\section*{Frequency pulling by the gain line}

A cavity mode of angular frequency $\omega_c$ is fed by molecules whose transition has angular frequency $\omega_a$. We find the frequency of the resulting oscillation twice: first from the phase condition of the Maxwell--Bloch equations, then from the balance of energy and excitation number in a quantum master equation. At each pause, write down your prediction before you read on.

\subsection*{The model}

Take $N$ two-level molecules with raising and lowering operators $\sigma_j^\pm$. The operator $\sigma_j^z=[\sigma_j^+,\sigma_j^-]$ has the value $+1$ in the upper level and $-1$ in the lower. The mode has the annihilation operator $a$, with $[a,a^\dagger]=1$. All molecules share one transition frequency, so the line is homogeneous, and one coupling constant $g>0$. Define the total dipole, the inversion and the upper-level population by
\begin{equation}
J=\sum_j\sigma_j^-,\qquad Z=\sum_j\sigma_j^z,\qquad N_u=\sum_j\sigma_j^+\sigma_j^- .
\end{equation}
In the rotating-wave approximation the Hamiltonian is
\begin{equation}\label{eq:H}
H=\hbar\omega_c a^\dagger a+\hbar\omega_a N_u+V,\qquad V=\hbar g\,(a^\dagger J+J^\dagger a).
\end{equation}

Loss and pumping are described by three positive constant rates, defined with the coupling switched off. The field \emph{amplitude} decays as $e^{-\kappa t}$, so the photon number relaxes at the rate $2\kappa$. The dipole decays as $e^{-\gamma_\perp t}$. The inversion relaxes at the rate $\gamma_\parallel$ towards a value $D_0$, which we call the pump level. The pump is incoherent: it changes populations and supplies no dipole.

To model a beam, let each molecule be replaced, with the constant probability $1/\tau$ per unit time, by a fresh molecule in the upper level. The flux through the cavity is then $\Phi=N/\tau$.

\begin{quote}\textbf{Pause 1.} What are $\gamma_\perp$, $\gamma_\parallel$ and $D_0$ for this beam?\end{quote}

In a time $dt$ the fraction $dt/\tau$ of the molecules is exchanged. Those that leave take away that fraction of the dipole and of the inversion. Those that arrive bring no dipole and an inversion of $+1$ each. Hence
\begin{equation}\label{eq:beam}
\gamma_\perp=\gamma_\parallel=\frac1\tau,\qquad D_0=N=\Phi\tau .
\end{equation}
Both derivations keep $\gamma_\perp$ and $\gamma_\parallel$ distinct, so the beam is a special case of each.

\subsection*{First derivation: the phase condition}

The Hamiltonian \eqref{eq:H} gives the commutators
\begin{equation}
\begin{aligned}
\tfrac{i}{\hbar}[H,a]&=-i\omega_c a-igJ,\\
\tfrac{i}{\hbar}[H,J]&=-i\omega_a J+igaZ,\\
\tfrac{i}{\hbar}[H,Z]&=2ig\,(a^\dagger J-J^\dagger a).
\end{aligned}
\end{equation}
Write $\alpha=\langle a\rangle$, $s=\langle J\rangle$ and $D=\langle Z\rangle$. Treat the field as classical by factorising $\langle aZ\rangle=\alpha D$ and $\langle a^\dagger J\rangle=\alpha^*s$. Adding the three relaxation terms gives the single-mode Maxwell--Bloch equations,
\begin{equation}\label{eq:MB}
\begin{aligned}
\dot\alpha&=-(\kappa+i\omega_c)\alpha-igs,\\
\dot s&=-(\gamma_\perp+i\omega_a)s+igD\alpha,\\
\dot D&=\gamma_\parallel(D_0-D)-4g\,\mathrm{Im}(\alpha^*s).
\end{aligned}
\end{equation}
We seek a steady oscillation $\alpha=Ae^{-i\omega t}$, $s=Se^{-i\omega t}$, with $A\neq0$, $S$ and $D$ constant and $\omega$ real. The first two lines become
\begin{equation}\label{eq:pair}
\begin{aligned}
{}[\kappa+i(\omega_c-\omega)]\,A&=-igS,\\
[\gamma_\perp+i(\omega_a-\omega)]\,S&=igDA .
\end{aligned}
\end{equation}

\begin{quote}\textbf{Pause 2.} Eliminate $S$. Does the amplitude $A$ survive, and how many real conditions remain?\end{quote}

Multiply the first line by the bracket of the second and substitute. Both sides are proportional to $A$, which cancels:
\begin{equation}\label{eq:char}
[\kappa+i(\omega_c-\omega)]\,[\gamma_\perp+i(\omega_a-\omega)]=g^2D .
\end{equation}
This complex equation holds two real conditions for the two unknowns $\omega$ and $D$.

\begin{quote}\textbf{Pause 3.} The pump can act on \eqref{eq:char} through $D$. Which of the two conditions is free of $D$?\end{quote}

The inversion is a difference of populations and therefore real. The imaginary part of the left side must vanish, which means that the phases of the cavity bracket and the molecular bracket cancel. This is the phase condition,
\begin{equation}
\kappa(\omega_a-\omega)+\gamma_\perp(\omega_c-\omega)=0 .
\end{equation}
It is linear in $\omega$ and has the solution
\begin{equation}\label{eq:pull}
\boxed{\;\omega=\frac{\kappa\,\omega_a+\gamma_\perp\omega_c}{\kappa+\gamma_\perp}\;}
\end{equation}
Each resonance is weighted by the decay rate of the other. The oscillation therefore lies between $\omega_a$ and $\omega_c$, nearer to the resonance that decays more slowly. None of $D_0$, $g$ and $\gamma_\parallel$ appears.

\begin{quote}\textbf{Pause 4.} Raising the pump level leaves $\omega$ unchanged. Does it raise the inversion, the amplitude, or both?\end{quote}

Introduce the scaled detuning $\delta$. By \eqref{eq:pull},
\begin{equation}\label{eq:delta}
\delta=\frac{\omega_c-\omega_a}{\kappa+\gamma_\perp},\qquad \omega_c-\omega=\kappa\delta,\qquad \omega-\omega_a=\gamma_\perp\delta .
\end{equation}
The left side of \eqref{eq:char} is now $\kappa\gamma_\perp(1+i\delta)(1-i\delta)$, so the inversion is held at
\begin{equation}\label{eq:Dth}
D=D_{\mathrm{th}}=\frac{\kappa\gamma_\perp}{g^2}\,(1+\delta^2).
\end{equation}
The first line of \eqref{eq:pair} gives $S=i\kappa(1+i\delta)A/g$, so that $g\,\mathrm{Im}(A^*S)=\kappa|A|^2$. Setting $\dot D=0$ in \eqref{eq:MB} then yields the photon number
\begin{equation}\label{eq:photons}
|A|^2=\frac{\gamma_\parallel}{4\kappa}\,(D_0-D_{\mathrm{th}}).
\end{equation}
The oscillating solution exists for $D_0>D_{\mathrm{th}}$. Above this threshold, extra pumping raises the amplitude at constant inversion and frequency.

\begin{quote}\textbf{Pause 5.} A strong field saturates the molecules and broadens their response. Should the broadened width replace $\gamma_\perp$ in \eqref{eq:pull}?\end{quote}

To decide, solve the molecular equations for a prescribed field, with $\Delta=\omega-\omega_a$. The second line of \eqref{eq:pair} gives $S=igDA/(\gamma_\perp-i\Delta)$. Inserting this in $\dot D=0$ gives
\begin{equation}\label{eq:gs}
D=D_0\,\frac{\Delta^2+\gamma_\perp^2}{\Delta^2+\gamma_s^2},\qquad \gamma_s^2=\gamma_\perp^2+\frac{4g^2\gamma_\perp|A|^2}{\gamma_\parallel}.
\end{equation}
The first line of \eqref{eq:pair} becomes
\begin{equation}\label{eq:sat}
\kappa+i(\omega_c-\omega)=g^2D_0\,\frac{\gamma_\perp+i\Delta}{\Delta^2+\gamma_s^2}.
\end{equation}
The real part on the right is the gain, a Lorentzian in $\Delta$ with the broadened half-width $\gamma_s$. The imaginary part is the dispersion, and it has the same denominator. Their ratio is $\Delta/\gamma_\perp$ at every amplitude, so $(\omega_c-\omega)/\kappa=\Delta/\gamma_\perp$, which is \eqref{eq:pull} again. The unsaturated width is the one that sets the pulling.

\subsection*{Second derivation: two balance laws}

Return to the Hamiltonian \eqref{eq:H} and keep the field as an operator. We now factorise no average and assume no sinusoidal solution. Let the state obey a Lindblad master equation, so that for any operator $O$
\begin{equation}\label{eq:lind}
\begin{aligned}
\frac{d\langle O\rangle}{dt}&=\frac{i}{\hbar}\langle[H,O]\rangle+\langle\mathcal{D}O\rangle,\\
\mathcal{D}O&=\frac12\sum_L\bigl(L^\dagger[O,L]+[L^\dagger,O]L\bigr).
\end{aligned}
\end{equation}
The mode has the jump operators $L=\sqrt{2\kappa(n_b+1)}\,a$ and $\sqrt{2\kappa n_b}\,a^\dagger$, where $n_b$ is the thermal photon number of the empty cavity. Each molecule has the jump operators $\sqrt{w_+}\,\sigma_j^+$, $\sqrt{w_-}\,\sigma_j^-$ and $\sqrt{\gamma_\phi/2}\,\sigma_j^z$, for excitation, de-excitation and dephasing.

For $O=a$ the two jumps of the mode contribute $-\kappa(n_b+1)a$ and $+\kappa n_ba$. For $O=a^\dagger a$ they contribute $-2\kappa(n_b+1)a^\dagger a$ and $+2\kappa n_b\,aa^\dagger$. Adding these, and evaluating the molecular commutators in the same way, we find
\begin{equation}\label{eq:rates}
\begin{aligned}
\mathcal{D}a&=-\kappa a, & \mathcal{D}(a^\dagger a)&=-2\kappa(a^\dagger a-n_b),\\
\mathcal{D}J&=-\gamma_\perp J, & \mathcal{D}N_u&=w_+N-\gamma_\parallel N_u ,
\end{aligned}
\end{equation}
where the parameters of the model are
\begin{equation}\label{eq:ident}
\gamma_\parallel=w_++w_-,\qquad \gamma_\perp=\frac{\gamma_\parallel}{2}+\gamma_\phi,\qquad D_0=N\,\frac{w_+-w_-}{\gamma_\parallel}.
\end{equation}
The beam \eqref{eq:beam} corresponds to $w_+=1/\tau$, $w_-=0$ and $\gamma_\phi=1/(2\tau)$.

\begin{quote}\textbf{Pause 6.} The coupling energy $V$ is built from products of a field operator and a dipole operator. At what rate does $\mathcal{D}$ damp it?\end{quote}

A jump operator of the mode commutes with $J$, and a jump operator of a molecule commutes with $a^\dagger$. Each therefore acts on one factor of $a^\dagger J$ and leaves the other in place. The two rates add, for this product and for its adjoint:
\begin{equation}\label{eq:DV}
\mathcal{D}V=-(\kappa+\gamma_\perp)V .
\end{equation}

\begin{quote}\textbf{Pause 7.} In a stationary state, an operator that commutes with $H$ obeys $\langle\mathcal{D}O\rangle=0$. Name two such operators.\end{quote}

The first is the excitation number $a^\dagger a+N_u$, because each term of $V$ trades one photon for one molecular excitation. Let $n=\langle a^\dagger a\rangle$, and let $R=\langle\mathcal{D}N_u\rangle$ be the net rate at which excitations are supplied to the molecules. The balance of excitations reads
\begin{equation}\label{eq:number}
R=2\kappa(n-n_b).
\end{equation}
The second operator is $H$ itself. By \eqref{eq:rates} and \eqref{eq:DV}, the balance of energy reads
\begin{equation}\label{eq:energy}
\hbar\omega_aR-2\kappa\hbar\omega_c(n-n_b)-(\kappa+\gamma_\perp)\langle V\rangle=0 .
\end{equation}

\begin{quote}\textbf{Pause 8.} Each excitation enters the first term with $\hbar\omega_a$ and leaves through the second with $\hbar\omega_c$. What does the mismatch determine?\end{quote}

The damping of the coupling energy has to make up the difference. Eliminating $R$ between the two balances gives
\begin{equation}\label{eq:V}
\langle V\rangle=2\hbar\kappa\,(n-n_b)\,\frac{\omega_a-\omega_c}{\kappa+\gamma_\perp}.
\end{equation}
The coupling energy per added photon is thus fixed by the detuning and two decay rates, whatever the pump supplies.

To turn this energy into a frequency, use the stationary correlation function $G(t)=\langle a^\dagger(0)a(t)\rangle$ for $t\geq0$. By the quantum regression theorem for \eqref{eq:lind}, $a(t)$ evolves inside this average by the same equation as $\langle a\rangle$. Since $\frac{i}{\hbar}[H,a]+\mathcal{D}a=-(\kappa+i\omega_c)a-igJ$,
\begin{equation}\label{eq:G}
G(0)=n,\qquad \dot G(0^+)=-(\kappa+i\omega_c)\,n-ig\langle a^\dagger J\rangle .
\end{equation}
For the empty cavity the same theorem gives $G_0(t)=n_be^{-(\kappa+i\omega_c)t}$. The part that the molecules add is $C(t)=G(t)-G_0(t)$, with $C(0)=n-n_b$. For $n\neq n_b$ we define the mean frequency of this added radiation as
\begin{equation}\label{eq:mean}
\bar\omega=-\,\mathrm{Im}\,\frac{\dot C(0^+)}{C(0)} .
\end{equation}
If $C(t)=\int F(\nu)e^{-i\nu t}\,d\nu$ with a real spectrum $F$ that has a first moment, differentiation shows that $\bar\omega$ is the centroid of $F$. For a monochromatic oscillation, $C\propto e^{-i\omega t}$, it equals $\omega$.

\begin{quote}\textbf{Pause 9.} Is $\hbar(\bar\omega-\omega_c)$ equal to the coupling energy per added photon, or to half of it?\end{quote}

Subtracting $\dot G_0(0^+)$ from \eqref{eq:G} replaces $n$ by $n-n_b$ in the first term. The second term contains one of the two conjugate parts of $V$, and $g\,\mathrm{Re}\langle a^\dagger J\rangle=\langle V\rangle/(2\hbar)$. The answer is half:
\begin{equation}\label{eq:half}
\bar\omega=\omega_c+\frac{\langle V\rangle}{2\hbar\,(n-n_b)} .
\end{equation}
When we insert \eqref{eq:V}, the photon number cancels:
\begin{equation}\label{eq:pull2}
\boxed{\;\bar\omega=\omega_c+\frac{\kappa(\omega_a-\omega_c)}{\kappa+\gamma_\perp}=\frac{\kappa\,\omega_a+\gamma_\perp\omega_c}{\kappa+\gamma_\perp}\;}
\end{equation}
This is the frequency \eqref{eq:pull}, obtained without solving for the state. The routes also agree on the coupling energy. The first gives $2\hbar g\,\mathrm{Re}(A^*S)=-2\hbar\kappa\delta|A|^2$, which is \eqref{eq:V} with $|A|^2$ in place of $n-n_b$.

\subsection*{The maser limit}

Define each quality factor as the resonance frequency divided by the full width at half maximum. That width is $2\kappa$ for the power response of the empty cavity and $2\gamma_\perp$ for the unsaturated gain, so
\begin{equation}
Q_c=\frac{\omega_c}{2\kappa},\qquad Q_{\mathrm{line}}=\frac{\omega_a}{2\gamma_\perp},\qquad r=\frac{Q_c}{Q_{\mathrm{line}}}=\frac{\omega_c}{\omega_a}\,\frac{\gamma_\perp}{\kappa}.
\end{equation}

\begin{quote}\textbf{Pause 10.} Let the line be much narrower than the cavity resonance. Does raising $Q_c$ move the oscillation towards the line centre or away from it?\end{quote}

Subtract $\omega_a$ from \eqref{eq:pull}:
\begin{equation}\label{eq:P}
\omega-\omega_a=P\,(\omega_c-\omega_a),\qquad P=\frac{\gamma_\perp}{\kappa+\gamma_\perp}=\frac{r}{r+\omega_c/\omega_a}.
\end{equation}
The pulling factor $P$ grows with $r$, so a higher $Q_c$ moves the oscillation away from the line centre. Rearranging the last form gives
\begin{equation}\label{eq:err}
\frac rP-1=r+\frac{\omega_c-\omega_a}{\omega_a}.
\end{equation}
In the maser limit, $\gamma_\perp\ll\kappa$ and $|\omega_c-\omega_a|\ll\omega_a$, both terms on the right are small, and
\begin{equation}\label{eq:maser}
\omega-\omega_a\simeq\frac{Q_c}{Q_{\mathrm{line}}}\,(\omega_c-\omega_a),
\end{equation}
with the relative error \eqref{eq:err}.

Consider a model of an ammonia beam maser with the given line frequency $\omega_a/2\pi=23.87$ GHz and the cavity tuned $100$ kHz above it. Assume $Q_c=6000$, $\tau=0.1$ ms and $g=10\ \mathrm{s^{-1}}$; the results below belong to this model. Then $\kappa=1.25 \times 10^{7}\ \mathrm{s^{-1}}$, $\gamma_\perp=10000\ \mathrm{s^{-1}}$, $Q_{\mathrm{line}}=7.50 \times 10^{6}$ and $P=7.99 \times 10^{-4}$.

Equation \eqref{eq:P} puts the oscillation $79.95$ Hz above the line centre. The limiting form \eqref{eq:maser} gives $80.01$ Hz, with a relative error of $8.04 \times 10^{-4}$. To hold the oscillation within $1$ Hz of the line centre, the cavity must be tuned to within $1.25$ kHz of it.

How far can $Q_c$ be raised before the maser limit fails? The figure shows the pulling factor $P$ of \eqref{eq:P} and its limiting form $Q_c/Q_{\mathrm{line}}$ against $Q_c$, with $\omega_a$, $\omega_c$ and $Q_{\mathrm{line}}=7.50 \times 10^{6}$ held at the values of the model. The two agree while $Q_c\ll Q_{\mathrm{line}}$, as at the assumed $Q_c=6000$, but near $Q_c=Q_{\mathrm{line}}$ the limiting form is too large by a factor of two, and beyond that it keeps growing while $P$ levels off at $1$, where the oscillation follows the cavity.

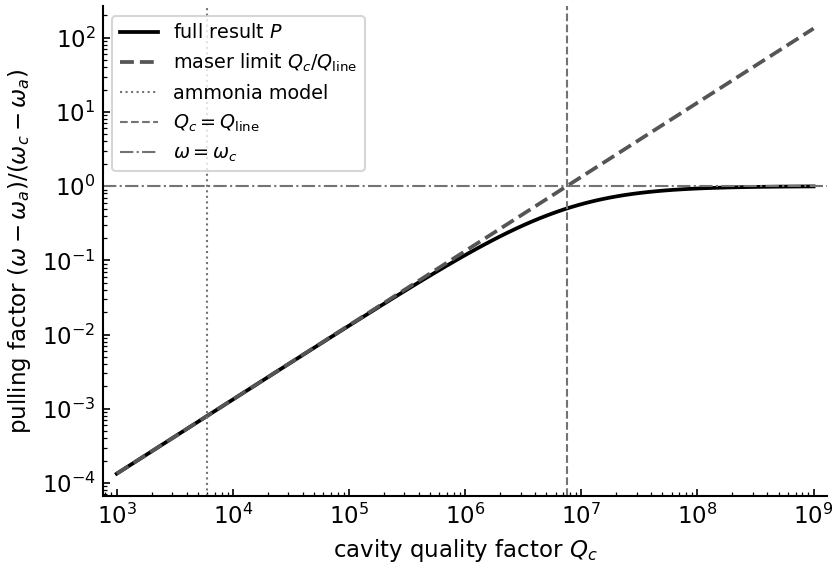

By \eqref{eq:beam} and \eqref{eq:Dth}, the threshold flux is $1.25 \times 10^{13}$ molecules per second. For three assumed fluxes above it, the table lists the photon number \eqref{eq:photons} and the broadened width \eqref{eq:gs}. The last column comes from solving the imaginary part of \eqref{eq:sat} for $\Delta$ with the width of that row.

\begin{center}
\begin{tabular}{cccc}
\hline
$\Phi$ ($\mathrm{s^{-1}}$) & $|A|^2$ & $\gamma_s/\gamma_\perp$ & $\Delta/2\pi$ (Hz)\\
\hline
$2.0 \times 10^{13}$ & $1.49 \times 10^{5}$ & $1.26$ & $79.95$\\
$5.0 \times 10^{13}$ & $7.50 \times 10^{5}$ & $2.00$ & $79.95$\\
$1.0 \times 10^{14}$ & $1.75 \times 10^{6}$ & $2.83$ & $79.95$\\
\hline
\end{tabular}
\end{center}

The photon number and the width grow with the flux, while the frequency stays the same.

\subsection*{What each route assumes}

\paragraph{Both routes.} Both take one mode, two-level molecules with a common frequency, the rotating-wave Hamiltonian \eqref{eq:H}, an incoherent pump and damping at constant rates. For the beam, a constant replacement rate means that residence times have the exponential distribution $e^{-t/\tau}/\tau$, and this is a premise of \eqref{eq:beam}.

Independence of the pump level is a statement at fixed $\omega_a$, $\omega_c$, $\kappa$ and $\gamma_\perp$. Raising the flux at fixed $\tau$ meets this condition. Raising $w_+$ alone increases $\gamma_\perp$ by \eqref{eq:ident}, and since
\begin{equation}
\frac{\partial\omega}{\partial\gamma_\perp}=\frac{\kappa\,(\omega_c-\omega_a)}{(\kappa+\gamma_\perp)^2},
\end{equation}
that way of pumping moves the frequency towards $\omega_c$.

\paragraph{The first route.} It adds the factorisation of field and molecular averages, and a steady solution with one frequency, constant inversion and nonzero amplitude. The last premise requires $D_0>D_{\mathrm{th}}$. The frequency follows from the fact that $D$ is real, and the equation for $\dot D$ serves to fix the amplitude. This route delivers the threshold and the photon number as well as the frequency. It establishes that the solution exists; that the oscillator settles into it is a premise.

\paragraph{The second route.} It adds the Lindblad equation, with jump operators that each act on the mode alone or on one molecule alone, and the regression theorem. The first of these gives \eqref{eq:DV} and, because $\gamma_\phi\geq0$, requires $\gamma_\perp\geq\gamma_\parallel/2$. The route also needs a stationary state with a finite photon number $n\neq n_b$. Under these premises \eqref{eq:pull2} holds for any $N$ and any $n_b$, below threshold as well as above it. Its subject is the mean frequency \eqref{eq:mean}, which is the oscillation frequency when the added radiation is monochromatic. The two balances leave $n$ undetermined.

\begin{quote}\textbf{Pause 11.} Give each molecule its own coupling $g_j$ and its own frequency $\omega_j$, with $\gamma_\perp$ still common. Which change lets the pump level into the result?\end{quote}

Follow the second route. Unequal couplings replace $gJ$ by $\sum_jg_j\sigma_j^-$. Equations \eqref{eq:DV}, \eqref{eq:number} and \eqref{eq:half} keep their form, so the result is unchanged. Unequal frequencies replace the first term of \eqref{eq:energy} by $\hbar\sum_j\omega_jR_j$, where $R_j=\langle\mathcal{D}(\sigma_j^+\sigma_j^-)\rangle$ and $\sum_jR_j=R$. The same elimination then gives
\begin{equation}
\bar\omega=\frac{\kappa\,\tilde\omega_a+\gamma_\perp\omega_c}{\kappa+\gamma_\perp},\qquad \tilde\omega_a=\sum_j\frac{R_j}{R}\,\omega_j .
\end{equation}
The pump level can now enter through the shares $R_j/R$. For a homogeneous line $\tilde\omega_a=\omega_a$ whatever the shares are, and the pulled frequency is independent of the pump level.